\textbf{Lecturer.} Your conclusion, that the Koolen--Moulton bound keeps its advantage per atom over McClelland's bound as the system grows, is wrong. Set out the attempt so that we can find the line that fails.

\textbf{Student.} I use H\"uckel theory with one Coulomb integral $\alpha$, one resonance integral $\beta<0$ between bonded carbons, and no overlap. The skeleton is a graph with $n>2$ vertices, $m$ edges and mean degree $d=2m/n\ge1$. Its adjacency matrix $A$ has eigenvalues $x_1\ge\dots\ge x_n$, and its energy is $E=\sum_i|x_i|$. An alternant has a bipartite graph, so its eigenvalues pair as $\pm x$ and its neutral ground state has $\pi$ energy $n\alpha+\beta E$. The upper bounds are
\begin{equation}\label{bounds}
E\le B_r=rd+\sqrt{(n-r)(nd-rd^2)} .
\end{equation}
Here $r=0$ gives McClelland's $B_0=n\sqrt d$, while $r=1$ gives the Koolen--Moulton bound and $r=2$ its form for alternants. I call $\Delta_r(n)=B_0-B_r$ the gain.

Naphthalene, two hexagons sharing an edge, has $n=10$, $m=11$ and $d=2.2$. Thus $B_0=14.832$, $B_1=14.627$ and $B_2=14.328$, while diagonalisation gives $E=13.683$. Now take $k$ unconnected naphthalenes, so that $n=10k$ at fixed $d$. Both $E$ and $B_0$ are multiplied by $k$, so I write
\begin{equation}\label{bad}
\Delta_2(10k)=k\,\Delta_2(10)\qquad\text{(wrong)}
\end{equation}
and obtain a gain of 0.0505 per atom at every size.

\textbf{Lecturer.} The symptom appears at two molecules. You predict that the gain doubles, from 0.505 to 1.009. Putting $n=20$ into (\ref{bounds}) gives 0.410: even the total gain has fallen. The faulty line is (\ref{bad}), which treats $B_2$ as proportional to $n$.

\textbf{Student.} But the energy is proportional to $n$ here. Why shouldn't its bound be?

\textbf{Lecturer.} Derive it. The second moment is $M_2=\sum_i x_i^2=\mathrm{tr}\,A^2=2m=nd$. Set aside $r$ eigenvalues of modulus $x_1$: none, $x_1$ itself, or, for an alternant, the pair $\pm x_1$. The Cauchy--Schwarz inequality on the remaining $n-r$ gives
\begin{equation}
E\le f_r(x_1),\qquad f_r(x)=rx+\sqrt{(n-r)(nd-rx^2)} .
\end{equation}
For $r=0$ this is McClelland's bound. For $r=1,2$,
\begin{equation}
f_r'(x)=r\left[1-x\sqrt{\frac{n-r}{nd-rx^2}}\right],
\end{equation}
so $f_r$ decreases for $x\ge\sqrt d$ from its maximum $f_r(\sqrt d)=B_0$. The Rayleigh quotient of the uniform vector gives $x_1\ge d$, and $d\ge1$ gives $d\ge\sqrt d$. Hence $E\le f_r(x_1)\le f_r(d)=B_r$. The number of eigenvalues set aside stays at one or two however large $n$ becomes.

\textbf{Student.} That could still leave a finite gain per atom.

\textbf{Lecturer.} Put $a=n-r(1+d)/2$ and $b=r(d-1)/2$, so that $(n-r)(n-rd)=a^2-b^2$. Subtracting $B_r$ from $B_0$ and rationalising gives the mended line,
\begin{equation}\label{gain}
\Delta_r(n)=\frac r2\sqrt d\,(\sqrt d-1)^2+\frac{\sqrt d\,b^2}{a+\sqrt{a^2-b^2}} .
\end{equation}
At fixed $d>1$ the first term is constant and the second decreases to zero as $n$ grows. For your naphthalenes $\Delta_2$ falls towards 0.346, so the gain per atom vanishes as $1/n$.

\textbf{Student.} Yet I can bound each molecule separately and add. That keeps my gain.

\textbf{Lecturer.} It does, and it is a different bound. Your sum equals the expression (\ref{bounds}) with $r=2k$: you set aside one pair per molecule, using knowledge of the components that $n$ and $m$ do not supply.

\textbf{Student.} Then I fuse the rings, so that the graph is connected and $d$ changes with size.

\textbf{Lecturer.} Since $nd\ge rx_1^2\ge rd^2$, we have $a-b=n-rd\ge0$. The second term of (\ref{gain}) is therefore at most $\sqrt d\,b$. For any skeleton with at most three carbon neighbours per atom, $d\le3$ and
\begin{equation}
0\le\frac{\Delta_r}{n}\le\frac{rd(\sqrt d-1)}{n}\le\frac{3r(\sqrt3-1)}{n}\longrightarrow0 .
\end{equation}

\textbf{Student.} Does the moment bound from below also weaken as I add molecules?

\textbf{Lecturer.} No. With $M_4=\sum_i x_i^4$, H\"older's inequality gives $M_2=\sum_i|x_i|^{2/3}|x_i|^{4/3}\le E^{2/3}M_4^{1/3}$, that is,
\begin{equation}
E\ge\sqrt{M_2^3/M_4} .
\end{equation}
The moment $M_4=\mathrm{tr}\,A^4$ counts closed four-step walks. Without four-membered rings it equals $2\sum_i d_i^2-2m$, where $d_i$ are the vertex degrees. Naphthalene has eight vertices of degree two and two of degree three, so $M_4=78$ and $E\ge11.684$. For $k$ molecules both moments are multiplied by $k$, and the lower bound stays at 1.168 per atom.

\textbf{Student.} How large is my error, then?

\textbf{Lecturer.} For two naphthalenes the gain per atom is 0.0205, and for ten it is 0.0036, against your 0.0505. You overstate it by factors of 2.46 and 14.1. As $k\to\infty$ you would have $B_2/n$ stay at 1.433, whereas it rises to McClelland's $\sqrt d=1.483$, with $E/n=1.368$ throughout. In that limit your error is the whole gain you claimed, $0.0505\,|\beta|$ per atom.

How fast does the advantage per atom disappear? The plot shows $\Delta_1/n$ and $\Delta_2/n$ for $k$ unconnected naphthalenes at fixed $d=2.2$, on logarithmic axes, with your constant 0.0505 as a horizontal line. Your line meets the true $\Delta_2/n$ only at $k=1$; both curves fall from the start and approach slope $-1$, the $1/n$ decay that follows from (\ref{gain}).

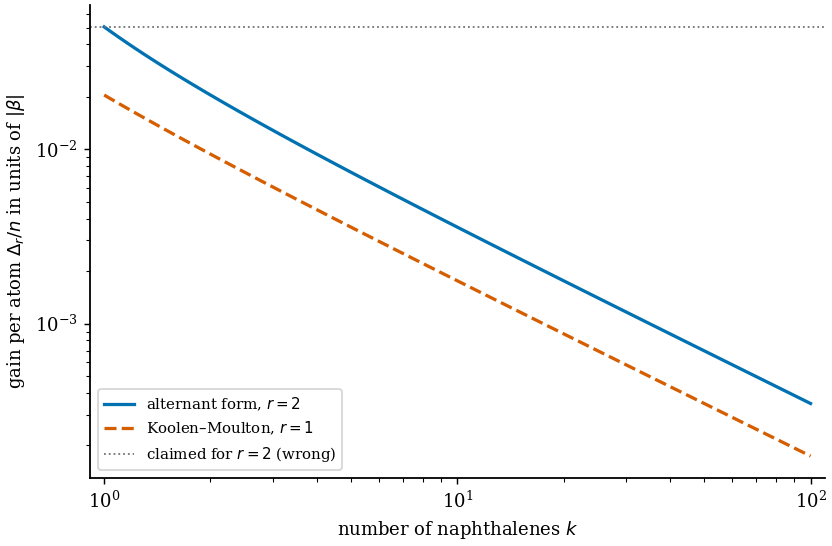

